Dear colleague,

The modes of a grating of rectangular lines obey one scalar equation, which links the Bloch wave number across the lines to the vertical propagation constant. I derive it for you twice: first by carrying the field through one period with a matrix, then by expanding it in Fourier series and balancing the series at the walls. After that I set out what each route assumes, and I evaluate the equation for a model of silicon nitride lines in SiO₂ near the second Bragg condition.

1. Conventions and statement

Let x run across the lines, y along them and z vertically. Region 1 is the line, 0 < x < a, with relative permittivity ε₁. Region 2 is the space, a < x < p, with relative permittivity ε₂ and width b = p − a. The pattern repeats with period p and is uniform in y and z. Both media are linear, local, isotropic, nonmagnetic and free of sources, and their permittivities are nonzero and may be complex. The time factor is exp(−iωt), the vacuum wavelength is λ, and k₀ = ω/c = 2π/λ. Maxwell's curl equations read

∇ × E = iωμ₀H,   ∇ × H = −iωε₀εE.

I take fields that do not depend on y. The six component equations then fall into two separate sets of three. In the TE set the electric field lies along the lines, and in the TM set the magnetic field does. In each set I write that component as u(x) exp(iγz), where γ is the vertical propagation constant. A prime means d/dx, and I drop the common exponential.

For TE, E_y = u, and the first curl equation gives H_x = −γu/(ωμ₀) and H_z = −iu′/(ωμ₀). The y component of the second then gives u″ + (k₀²ε − γ²)u = 0.

For TM, H_y = u, and the second curl equation gives E_x = γu/(ωε₀ε) and E_z = iu′/(ωε₀ε). The y component of the first then gives (u′/ε)′ + (k₀² − γ²/ε)u = 0.

With the weight σ = 1 for TE and σ = 1/ε for TM, both cases take the form

(σu′)′ + σ(k₀²ε − γ²)u = 0.   (1)

The y and z components are tangential to the walls, which carry no surface current. Hence u and w = σu′ are both continuous there. A mode is a nonzero solution that also meets the Bloch condition

u(x + p) = ρu(x),   w(x + p) = ρw(x),   ρ = exp(ikₓp).   (2)

For the regions j = 1, 2, with widths d₁ = a and d₂ = b, define

βⱼ² = k₀²εⱼ − γ²,   φⱼ = βⱼdⱼ,   Yⱼ = σⱼβⱼ.

Thus βⱼ is the transverse wave number in region j, φⱼ is the phase across it, and (1) reduces there to u″ + βⱼ²u = 0. The result to be proved is that a mode exists if and only if

cos(kₓp) = D,
D = cos φ₁ cos φ₂ − ½(q + 1/q) sin φ₁ sin φ₂,   (3)

where q = Y₁/Y₂, that is,

q = β₁/β₂ for TE,   q = ε₂β₁/(ε₁β₂) for TM.

Reversing the sign of either βⱼ reverses both sin φⱼ and q + 1/q, and leaves D unchanged. You may therefore take either branch of each square root.

2. First route: carrying the field through a period

Inside one region the solution with given values u₀ and w₀ at the left wall is, at a distance ξ from that wall,

u = u₀ cos βⱼξ + (w₀/Yⱼ) sin βⱼξ,
w = −u₀Yⱼ sin βⱼξ + w₀ cos βⱼξ.

The second line is σⱼ times the derivative of the first. The pair solves (1) and takes the prescribed values at ξ = 0, so by the uniqueness theorem for linear initial-value problems it is the solution. At ξ = dⱼ the column (u, w) has been multiplied by a matrix which, written row by row, is

Mⱼ = [ cos φⱼ, (sin φⱼ)/Yⱼ ; −Yⱼ sin φⱼ, cos φⱼ ].

Its determinant is cos²φⱼ + sin²φⱼ = 1. If βⱼ vanishes, u is linear in ξ, and the off-diagonal entries take their limiting values dⱼ/σⱼ and 0.

Because u and w are continuous, the column that leaves the line is the column that enters the space. One period therefore multiplies the column at x = 0 by M = M₂M₁, whose entries are

M₁₁ = cos φ₁ cos φ₂ − (Y₁/Y₂) sin φ₁ sin φ₂,
M₁₂ = (sin φ₁ cos φ₂)/Y₁ + (cos φ₁ sin φ₂)/Y₂,
M₂₁ = −Y₁ sin φ₁ cos φ₂ − Y₂ cos φ₁ sin φ₂,
M₂₂ = cos φ₁ cos φ₂ − (Y₂/Y₁) sin φ₁ sin φ₂.

The determinant of a product is the product of the determinants, so det M = 1. Adding the diagonal entries gives M₁₁ + M₂₂ = 2D.

At x = 0, condition (2) says that the column (u, w) is an eigenvector of M with eigenvalue ρ. The column cannot be zero, since the whole field would then vanish. Conversely, let an eigenvector start a solution. The functions u(x + p) and ρu(x) then solve the same equation with the same starting values, so they agree everywhere and (2) holds. A mode thus exists if and only if ρ is a root of the characteristic polynomial of M:

ρ² − 2Dρ + 1 = 0.

The roots have product 1, so neither is zero. Dividing by 2ρ gives D = ½(ρ + 1/ρ) = cos(kₓp), which is (3). The two roots belong to kₓ and −kₓ.

3. Second route: Fourier series and a balance at the walls

This time I make no use of the explicit solution inside a region. The unknowns are the values of w on the two walls, and the field between the walls is found from its Fourier coefficients.

Take one region, 0 ≤ ξ ≤ d, drop the index j, and suppose that sin φ ≠ 0. For every integer n define

Iₙ = ∫ u(ξ) cos(nπξ/d) dξ,

with the integral running from 0 to d. Multiply u″ + β²u = 0 by cos(nπξ/d) and integrate the first term by parts twice. The first integration leaves the boundary term (−1)ⁿu′(d) − u′(0). The second leaves none, because sin(nπξ/d) vanishes at both ends. Hence

(−1)ⁿu′(d) − u′(0) + [β² − (nπ/d)²]Iₙ = 0.

Write w_L and w_R for the values of w at the left and right ends. Since φ is not a multiple of π, we can solve for every coefficient:

Iₙ = (d²/σ) [w_L − (−1)ⁿw_R]/(φ² − n²π²).   (4)

The even extension of u, repeated with period 2d, is continuous and piecewise smooth. By Dirichlet's theorem its Fourier series converges to u at every point of the region, the ends included:

u(ξ) = (1/d) Σ Iₙ cos(nπξ/d).

Here and below the sum runs over all integers n, positive, negative and zero. The cosine equals 1 at the left end and (−1)ⁿ at the right end. The two sums that arise there are the Mittag-Leffler partial fraction expansions, valid for every complex φ that is not a multiple of π:

Σ 1/(φ² − n²π²) = (cot φ)/φ,
Σ (−1)ⁿ/(φ² − n²π²) = 1/(φ sin φ).

Insert (4) and use d/(σφ) = 1/Y. The end values of the field are then

u_L = f w_L − g w_R,   u_R = g w_L − f w_R,   (5)

with f = (cot φ)/Y and g = 1/(Y sin φ).

Equation (4) shows that w_L = w_R = 0 makes every coefficient vanish, and the field with them. By the Fredholm alternative for this boundary-value problem, each pair w_L, w_R therefore belongs to one and just one solution in the region. So we may choose the wall values of w freely, and what remains is to make u continuous.

Let w₀ and wₐ be the values at x = 0 and x = a. The Bloch condition fixes the value at x = p as ρw₀. The line then has the end values (w₀, wₐ), and the space has (wₐ, ρw₀). Continuity of u at x = a requires, by (5),

g₁w₀ − f₁wₐ = f₂wₐ − g₂ρw₀.

The condition u(p) = ρu(0) requires

g₂wₐ − f₂ρw₀ = ρ(f₁w₀ − g₁wₐ).

Divide the second equation by ρ and collect terms in both:

(g₁ + ρg₂)w₀ − (f₁ + f₂)wₐ = 0,
(f₁ + f₂)w₀ − (g₁ + g₂/ρ)wₐ = 0.

A mode exists if and only if this pair has a nonzero solution, which means that its determinant vanishes. With ρ + 1/ρ = 2 cos(kₓp), that condition is

(f₁ + f₂)² = g₁² + g₂² + 2g₁g₂ cos(kₓp).   (6)

The identity cot²φ − 1/sin²φ = −1 gives fⱼ² − gⱼ² = −1/Yⱼ². Equation (6) becomes

2g₁g₂ cos(kₓp) = 2f₁f₂ − 1/Y₁² − 1/Y₂².

Now multiply by 1/(2g₁g₂) = ½Y₁Y₂ sin φ₁ sin φ₂. The first term on the right becomes cos φ₁ cos φ₂. The other two become −½(Y₂/Y₁ + Y₁/Y₂) sin φ₁ sin φ₂. This is (3) again.

4. What each route assumes

Both routes start from (1) and (2), so they share the premises behind those equations. Uniformity in z, which means vertical walls, allows the factor exp(iγz) to be separated. Isotropy and independence of y split the field into TE and TM; for your instrument this means a plane of incidence perpendicular to the lines. Constant permittivity within each region makes βⱼ a constant. Walls without surface current make u and w continuous, and strict periodicity gives (2) its meaning. The agreement of the two routes checks the steps that follow these premises, and it leaves the premises themselves untested.

Neither route expands in the contrast ε₁ − ε₂ or in the ratio p/λ, and neither truncates a series. Neither takes a complex conjugate, so (3) holds for absorbing media and for complex kₓ and γ. The height of the lines enters neither route: (3) describes the modes within the patterned layer and contains no condition at its top or bottom.

The first route treats (1) as an initial-value problem. It needs the explicit solution in each region and the uniqueness theorem, and it places no restriction on φ₁ or φ₂. It builds M before the Bloch condition is used. When D ≠ ±1, M has two distinct eigenvalues, so this route also proves that every solution at the given γ is a sum of two Bloch waves.

The second route treats (1) as a boundary-value problem and imposes the Bloch condition from the outset. It needs Dirichlet's theorem, the two partial fraction expansions and the Fredholm alternative. It never differentiates a Fourier series term by term, because the derivatives were moved onto the cosines before the sum was taken. Its additional premise is sin φ₁ sin φ₂ ≠ 0. At a zero of sin φⱼ one denominator in (4) vanishes, and the wall values of w no longer determine the field. The first route covers those points.

The second route gives the limit of widely separated lines directly. Let the field be evanescent in the space, β₂ = iα with α > 0. Then

f₂ = −coth(αb)/(σ₂α),   g₂ = −1/[σ₂α sinh(αb)].

As b grows without bound at fixed real kₓ, g₂ tends to zero and kₓ drops out of (6), leaving f₁ − 1/(σ₂α) = ∓g₁. By the half-angle formulas the upper sign gives Y₁ tan(φ₁/2) = σ₂α, and the lower sign gives −Y₁ cot(φ₁/2) = σ₂α. These are the conditions for the guided modes of a single line.

5. Consequences near the second Bragg condition

From here on let εⱼ = nⱼ², with real positive refractive indices and n₁ > n₂. Multiply (1) by the complex conjugate of u and integrate over a period. For real kₓ we have |ρ| = 1, so the boundary terms cancel and

γ² ∫σ|u|² dx = k₀² ∫σε|u|² dx − ∫σ|u′|² dx.

Thus γ² is real and does not exceed k₀²ε₁, which tells you where to look for roots. A mode with γ² > 0 propagates vertically, and one with γ² < 0 is evanescent.

At normal incidence kₓ = 0, which gives the same ρ as kₓ = 2π/p, and (3) becomes D = 1. Put Sⱼ = sin(φⱼ/2) and Cⱼ = cos(φⱼ/2). Then 1 − cos φ₁ cos φ₂ = 2(S₁²C₂² + C₁²S₂²) and sin φ₁ sin φ₂ = 4S₁C₁S₂C₂, so that

1 − D = 2 F_even F_odd,   (7)
F_even = Y₁S₁C₂ + Y₂C₁S₂,
F_odd = S₁C₂/Y₁ + C₁S₂/Y₂.

To identify the factors, take a cosine centred on the line and a cosine centred on the space. At x = a their columns (u, w) are proportional to (C₁, −Y₁S₁) and (C₂, Y₂S₂), and they can be matched when F_even = 0. For sines the columns are (S₁/Y₁, C₁) and (−S₂/Y₂, C₂), which can be matched when F_odd = 0. Mirror symmetry takes care of the other wall. The two factors therefore give the modes that are even and odd about the centre of a line.

A mode is at cutoff when γ = 0. There φⱼ = k₀nⱼdⱼ, while Yⱼ = k₀nⱼ for TE and Yⱼ = k₀/nⱼ for TM. Changing the polarization turns q into 1/q, which leaves D unchanged and exchanges the zeros of the two factors in (7). The even TE mode consequently shares its cutoff with the odd TM mode, and the odd TE mode shares its cutoff with the even TM mode.

A wave with γ = 0 travels straight across the lines. I define its second Bragg condition by φ₁ + φ₂ = 2π, which holds at the wavelength λ_B = n₁a + n₂b. Substituting φ₂ = 2π − φ₁ in (3) gives

D = 1 + [(n₁ − n₂)²/(2n₁n₂)] sin²φ₁.

Where D > 1 the Bloch wave number is complex, kₓ = 2π/p ± iκ with cosh(κp) = D, and the wave lies in a stop band. Since cosh(κp) = 1 + 2 sinh²(κp/2), the attenuation at λ_B obeys

sinh(κp/2) = (n₁ − n₂)|sin φ₁|/[2√(n₁n₂)].   (8)

The edges of this band have D = 1, so they are the cutoff wavelengths just discussed. If n₁a = n₂b, then φ₁ = φ₂ = π at λ_B. Both factors in (7) vanish together, and the band closes. This happens at the fill factor a/p = n₂/(n₁ + n₂).

6. Numbers for a model grating

For nitride lines in oxide I take the assumed indices n₁ = 2.0 and n₂ = 1.45, both independent of wavelength, and the assumed widths a = 300 nm and b = 650 nm. All the following values belong to this model. The period is 950 nm and λ_B = 1542.5 nm. The fill factor is 0.316, whereas the band would close at 0.420. Equation (8) gives κp = 0.207 at λ_B.

At the working wavelength λ = 1550 nm and γ = 0, equation (3) gives D = 1.0209 in both polarizations. Hence κp = 0.204, and the amplitude of the decaying Bloch wave falls by a factor e in 4.90 periods. The edges of the stop band follow from (7). The TE factor F_even vanishes at 1593.1 nm and the TE factor F_odd at 1492.4 nm, one on each side of the working wavelength.

At the same working wavelength and kₓ = 0, the three largest roots for γ²/k₀² in each polarization are:

Fundamental even mode: 2.926 for TE, 2.623 for TM.
Next even mode: 0.140 for TE, −0.225 for TM.
First odd mode: −0.198 for TE, 0.126 for TM.

Each polarization thus has two propagating modes, and the second of them is even for TE and odd for TM. The remaining mode of each set is evanescent, with a vertical decay length 1/|γ| of 555 nm for TE and 520 nm for TM.

Finally, the two cutoffs tell you about the line width. For TE at γ = 0, dividing the factors of (7) by C₁C₂ gives n₁ tan(φ₁/2) + n₂ tan(φ₂/2) = 0 for the even mode, and tan(φ₁/2)/n₁ + tan(φ₂/2)/n₂ = 0 for the odd mode. Change a at fixed p. To first order the phases change by

δφ₁ = k₀n₁(δa − a δλ/λ),   δφ₂ = −k₀n₂(δa + b δλ/λ).

Requiring that each condition continue to hold gives

dλ/da = λ(W₁ − W₂)/(W₁a + W₂b),

where Wⱼ = nⱼ²/Cⱼ² for the even mode and Wⱼ = 1/Cⱼ² for the odd mode, each evaluated at its own cutoff. In the model the long-wavelength edge moves by 0.119 nm per nanometre of line width, and the short-wavelength edge by 0.960 nm. The short-wavelength edge is therefore the more sensitive to line width, and widening the lines of this grating narrows its second stop band.

The plot below follows the two cutoffs from (7), together with λ_B, as the line width varies at fixed p = 950 nm, n₁ = 2.0 and n₂ = 1.45; the second stop band lies between the cutoffs. At the model width a = 300 nm they enclose the working wavelength, and the long-wavelength edge is nearly flat while the short-wavelength edge rises steeply. They cross at a = 399 nm, where the band closes, and for wider lines it reopens with the even and odd edges exchanged.

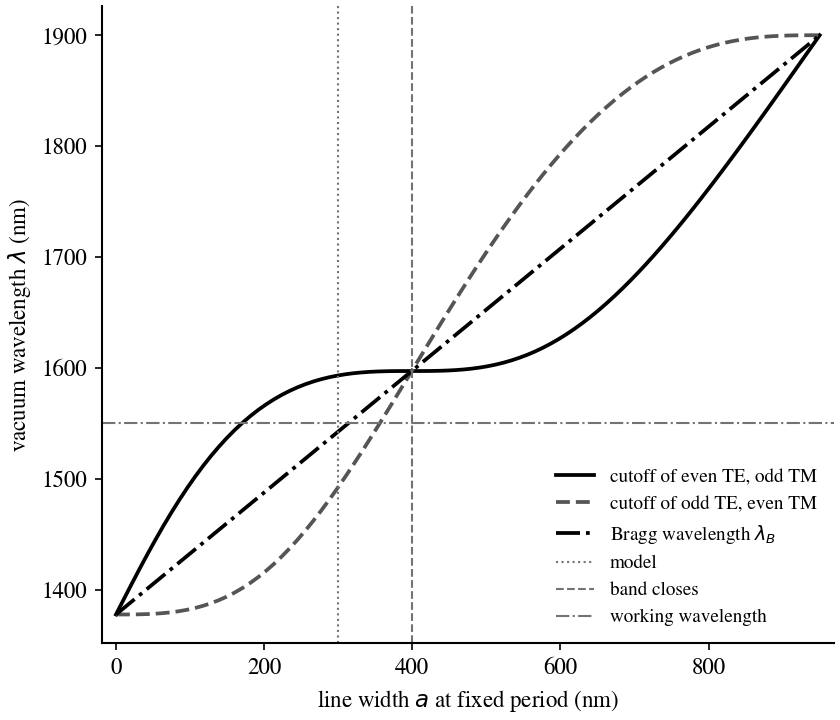

Best regards